\section*{Flexoelectric stability bound against a modulated phase}

A polarisation $P(x)$ and a strain $n(x)$ have the energy density
\begin{equation}
w=\tfrac12 AP^2+\tfrac14 BP^4+\tfrac12 g(P')^2+\tfrac12 h(P'')^2+\tfrac12 cn^2+f\,nP' ,
\label{w}
\end{equation}
where a prime means $d/dx$, $A=\alpha(T-T_0)$, the constants $\alpha,B,g,h,c$ are positive, and $f$ is the flexoelectric coupling. The electric field and the applied stress are zero. Elimination of the strain gives
\begin{equation}
G\equiv g_{\rm eff}=g-\frac{f^2}{c}.
\label{G}
\end{equation}
On cooling, the unpolarised state gives way to a uniform $P$ if $f^2\le gc$, and to a modulated $P$ if $f^2>gc$. The comments below prove this statement and reduce it to two cells.

\paragraph{``A polarisation $P(x)$'': which component?}
Let $P$ point along $y$ and vary along $x$. Then $\nabla\cdot\mathbf P=\partial P_y/\partial y=0$, so the modulation carries no bound charge and no depolarising energy enters \eqref{w}. The strain is the shear $n=du/dx$ of a displacement $u$ along $y$. Inversion reverses $P$, $u$ and $x$. It therefore leaves $P'$ and $n$ unchanged, and the product $nP'$ is allowed in a centrosymmetric parent crystal.

\paragraph{``The coupling $f\,nP'$'': why not $-f\,n'P$?}
For periodic $P$ and $n$, the integral of $(nP)'$ over a period is zero. Hence
\begin{equation}
\int nP'\,dx=-\int n'P\,dx=\tfrac12\int (nP'-n'P)\,dx ,
\end{equation}
and the three forms give the same total energy with the same $f$. A coupling written as $\tfrac12 f(nP'-n'P)$ thus leads to \eqref{G} without an extra factor.

\paragraph{``Eliminate the strain'': the missing square.}
At a given gradient $y=P'$, completing the square gives
\begin{equation}
\tfrac12gy^2+\tfrac12cn^2+fny=\tfrac12c\Big(n+\frac{fy}{c}\Big)^2+\tfrac12\Big(g-\frac{f^2}{c}\Big)y^2 .
\label{square}
\end{equation}
Since $c>0$, the minimum lies at $n=-fy/c$. The coupling term contributes $-f^2y^2/c$ there and the elastic term returns half of it, which leaves the reduction $-f^2y^2/(2c)$. The sign of $f$ drops out of $G$ and fixes the sign of the strain.

\paragraph{``Eliminate the strain'': but $n$ is a derivative.}
The minimisation treats $n(x)$ as free at each point, whereas $n$ must come from a displacement. The minimiser meets this condition:
\begin{equation}
n=-\frac fc P'\quad\Longrightarrow\quad u=-\frac fc P+\text{const}.
\label{u}
\end{equation}
For periodic $P$ this $u$ is periodic, so the mean strain is zero. The point-by-point minimum is therefore also the minimum over displacements, whether the mean strain is free or held at zero. For uniform $P$ the gradient vanishes, the strain is zero, and the stiffness stays $A$.

\paragraph{``A modulated $P$'': what picks the wave vector?}
Insert $P=p\cos qx$ into \eqref{w} with the strain \eqref{u}. The mean energy density over a period is
\begin{equation}
\bar w=\tfrac14K(q)\,p^2+\tfrac{3}{32}Bp^4,\qquad K(q)=A+Gq^2+hq^4 .
\label{K}
\end{equation}
If $h$ were zero and $G$ negative, $K$ would fall without bound as $q$ grows, at any $A$. The continuum would then have neither a stable unpolarised state nor a selected wave vector. With $h>0$ and $G<0$ the minimum is
\begin{equation}
q_*^2=-\frac{G}{2h},\qquad K(q_*)=A-\frac{G^2}{4h}.
\label{qstar}
\end{equation}
A finite wave vector thus needs two ingredients: a negative $G$, and a term that stops the descent at short wavelength. In a crystal model the discreteness of the cells can take the place of $h$, as the two-cell model below shows.

\paragraph{``Gives way on cooling'': from softening to a transition.}
A vanishing $K(q)$ concerns small amplitudes. The quartic term settles the rest.

Take $G\ge0$. Both gradient terms are non-negative and vanish for uniform $P$. The local part $\tfrac12AP^2+\tfrac14BP^4$ is lowest at $P=0$ for $A\ge0$ and at $P^2=-A/B$ for $A<0$. The state of lowest energy is therefore unpolarised above $T_0$ and uniformly polarised below it. This includes the borderline $f^2=gc$.

Take $G<0$ and an unbounded length, so that $q_*$ is an allowed wave vector. While $A\ge G^2/(4h)$, each Fourier component has $K(q)\ge0$ and the quartic term is non-negative, so $P=0$ has the lowest energy. In the window $0<A<G^2/(4h)$, a cosine of small amplitude at $q_*$ has negative energy by \eqref{K}, while each uniform $P\neq0$ has positive energy. The state that replaces $P=0$ is therefore modulated.

\paragraph{The smallest model: two cells on a ring.}
The competition between polar and antipolar order, posed for PbZrO$_3$, needs two polarisations. Let a model crystal repeat after two cells of length $a$, with polarisations $P_1,P_2$ and strains $n_1,n_2$ on the two links between them. Set $h=0$ and replace derivatives by differences. The mean energy density is
\begin{equation}
e=\frac12\sum_{j=1}^{2}\Big[\frac A2P_j^2+\frac B4P_j^4+\frac g2y_j^2+\frac c2n_j^2+f n_jy_j\Big],\qquad y_1=-y_2=\frac{P_2-P_1}{a}.
\label{two}
\end{equation}
Both links count, because the second one joins cell 2 to the next copy of cell 1. Identity \eqref{square} holds link by link and gives $n_j=-fy_j/c$. The two strains are opposite, so they again derive from a periodic displacement, $u_j=-fP_j/c$.

Introduce the uniform amplitude $p=(P_1+P_2)/2$ and the antipolar amplitude $m=(P_1-P_2)/2$. Then $P_1^2+P_2^2=2(p^2+m^2)$, $P_1^4+P_2^4=2(p^4+6p^2m^2+m^4)$ and $y_j^2=4m^2/a^2$, so that
\begin{equation}
e=\frac{K_u}{2}p^2+\frac{K_a}{2}m^2+\frac B4\big[(p^2+m^2)^2+4p^2m^2\big],
\label{e}
\end{equation}
\begin{equation}
K_u=A,\qquad K_a=A+\frac{4}{a^2}\Big(g-\frac{f^2}{c}\Big).
\label{KK}
\end{equation}
The difference $K_a-K_u$ has the sign of $gc-f^2$. On cooling, $K_u$ vanishes first if $f^2<gc$, and $K_a$ vanishes first if $f^2>gc$. The bound of the general statement appears here without a long-wavelength approximation.

\paragraph{``Vanishes first'': does the eliminated strain hide an instability?}
The second derivatives of the bracketed sum in \eqref{two} at $P_j=n_j=0$ form a $4\times4$ matrix $H$ in $(P_1,P_2,n_1,n_2)$. Its determinant is
\begin{equation}
\det H=c^2K_uK_a .
\label{det}
\end{equation}
Completing the square is an invertible linear change of variables. By Sylvester's law of inertia, $H$ therefore has as many negative eigenvalues as the set $\{c,c,K_u,K_a\}$. Since $c>0$, an instability of the full model is an instability of the reduced one, and conversely.

\paragraph{Can the two cells mix both orders?}
Hold $S=p^2+m^2>0$ fixed in \eqref{e}. The energy is then linear in $p^2$, apart from the term $Bp^2(S-p^2)$, which is strictly concave. Its minimum on $0\le p^2\le S$ lies at an end, so the lowest state is purely uniform or purely antipolar. Minimising over $S$ gives for each pure state with negative stiffness $K$
\begin{equation}
S=-\frac KB,\qquad e=-\frac{K^2}{4B}.
\label{pure}
\end{equation}
The more negative stiffness wins. The sign of $gc-f^2$ thus decides the ordered state at each temperature below the transition as well as at its onset. At $f^2=gc$ the two pure states tie. The transition temperatures of the unpolarised state are
\begin{equation}
T_u=T_0\quad(f^2<gc),\qquad T_a=T_0-\frac{4G}{\alpha a^2}\quad(f^2>gc).
\label{T}
\end{equation}

\paragraph{Numbers for the two cells.}
The following parameters are assumed, and the results belong to the model and not to PbZrO$_3$: $g=$ 0.1 V\,nm\,m$^2$/C, $c=$ 120 GPa, $a=$ 0.4 nm, $\alpha=$ 0.0005 V\,m$^2$/(nm\,C\,K), $B=$ 1 V\,m$^6$/(nm\,C$^3$) and $T_0=$ 400 K. The bound is $\sqrt{gc}=$ 3.46 V. Two assumed couplings, 3.4 V and 3.5 V, lie on either side of it. The stiffnesses below are in V\,m$^2$/(nm\,C).

\begin{center}
\begin{tabular}{ccccl}
$f$ (V) & $T$ (K) & $K_u$ & $K_a$ & lowest state\\ \hline
3.4 & 450 & 0.0250 & 0.117 & unpolarised\\
3.4 & 350 & −0.0250 & 0.0667 & uniform\\
3.5 & 450 & 0.0250 & −0.0271 & antipolar\\
3.5 & 350 & −0.0250 & −0.0771 & antipolar
\end{tabular}
\end{center}

For the smaller coupling the transition is at $T_u=$ 400 K. For the larger one $G=$ −0.00208 V\,nm\,m$^2$/C, and \eqref{T} gives $T_a=$ 504 K. At 450 K the third row has the antipolar amplitude $m=$ 0.165 C/m$^2$ and the energy density −0.183 J/cm$^3$. With $P_1=m$ and $P_2=-m$, the link strains are $n_1=-n_2=2fm/(ca)=$ 0.0240.

In the last row both stiffnesses are negative. By \eqref{pure} the uniform state has −0.156 J/cm$^3$ and the antipolar state −1.49 J/cm$^3$, so the antipolar state is lower.

The coupling $f$ is varied in the figure, with $g$, $c$, $a$, $\alpha$ and $T_0$ held at the values above, and the two curves give the temperatures at which $K_u$ and $K_a$ vanish. The higher curve is the transition temperature of the unpolarised state: it stays at $T_0$ up to the bound $\sqrt{gc}=$ 3.46 V and rises with $f$ beyond it. Below the transition, the vertical line separates the uniform state on its left from the antipolar state on its right.

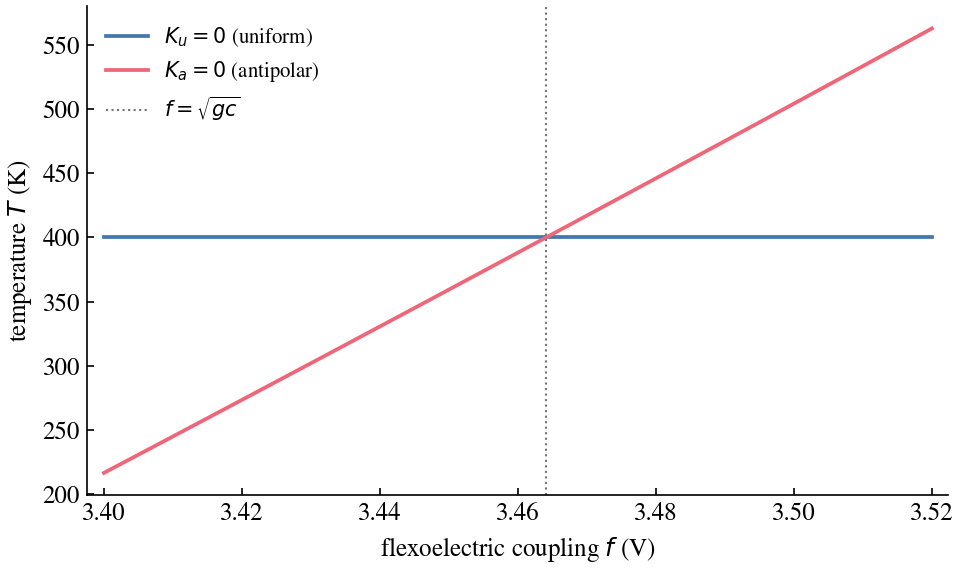

\paragraph{Can the losing polar state be retained?}
Suppose $G<0$ and a field has driven the two cells into the uniform state. After the field is removed, at $A<0$, this state has $p^2=-A/B$ and $m=0$. The mixed second derivative of \eqref{e} vanishes there, and the other two are
\begin{equation}
\frac{\partial^2e}{\partial p^2}=-2A,\qquad
\frac{\partial^2e}{\partial m^2}=K_a+3Bp^2=\frac{4G}{a^2}-2A .
\label{ret}
\end{equation}
The uniform state is a local minimum if $A<2G/a^2$, that is, below $T_r=T_0+2G/(\alpha a^2)$. For the coupling 3.5 V this is 348 K. At 350 K the uniform state is therefore unstable against $m$ and does not retain the polarisation. Below $T_r$ it is metastable, since the antipolar state still has the lower energy.

\paragraph{From two cells to $N$ cells.}
On a ring of $N$ cells, a wave $P_j\propto e^{iqaj}$ has the link difference $(e^{iqa}-1)P_j/a$. Its squared modulus brings in the factor
\begin{equation}
s(q)=\frac{4}{a^2}\sin^2\frac{qa}{2},\qquad K=A+G\,s(q),\qquad q=\frac{2\pi k}{Na}.
\label{ring}
\end{equation}
Since $s>0$ for each non-uniform wave, the sign of $G$ decides again, for each $N\ge2$. With $G<0$ and even $N$ the softest wave is $q=\pi/a$, which is the antipolar pattern of the two cells. At small $qa$ one has $s\to q^2$, and \eqref{ring} becomes the continuum form $A+Gq^2$.

\paragraph{Why not expand the chain and use \eqref{qstar}?}
To fourth order $s=q^2-a^2q^4/12$, so for $G<0$ the lattice itself supplies a positive coefficient $h=-Ga^2/12$. Formula \eqref{qstar} then gives $q_*a=\sqrt6=$ 2.45 and the stiffness $A+3G/a^2$. The chain has $qa=\pi$ and $A+4G/a^2$. With the coupling 3.5 V the truncated form puts the transition at 478 K instead of 504 K. The bound $G=0$ comes from the $q^2$ term and survives the truncation, whereas the selected wave vector and the transition temperature do not.

\paragraph{When does a longer antipolar period win?}
Restore $h>0$ on the ring through the second difference $(P_{j+1}-2P_j+P_{j-1})/a^2$. This adds $hs^2$ to the stiffness:
\begin{equation}
K=A+Gs+hs^2 .
\label{hs}
\end{equation}
On four cells the allowed values are $s=0$, $2/a^2$ and $4/a^2$. The middle one belongs to the pattern $(+,+,-,-)$. Its stiffness is lower than that of the uniform state if $G<-2h/a^2$, and lower than that of $(+,-,+,-)$ if $G>-6h/a^2$. The four-cell antipolar pattern therefore softens first for
\begin{equation}
-\frac{6h}{a^2}<G<-\frac{2h}{a^2}.
\end{equation}

\paragraph{Why has the bound moved on the four cells?}
With $h>0$, a uniform wave is softest on a ring if $Gs+hs^2>0$ for each allowed $s>0$. The smallest such $s$ sets the condition:
\begin{equation}
g-\frac{f^2}{c}>-h\,s_1,\qquad s_1=\frac{4}{a^2}\sin^2\frac{\pi}{N}.
\label{finite}
\end{equation}
A short ring excludes the long waves that would soften first, and this leaves room for a slightly negative $G$ when $hs_1$ is small. As $N\to\infty$, $s_1\to0$ and the condition tends to the general bound. For $h=0$ the right-hand side is zero at each $N$, which is why two cells with link terms alone reproduce $f^2<gc$ exactly.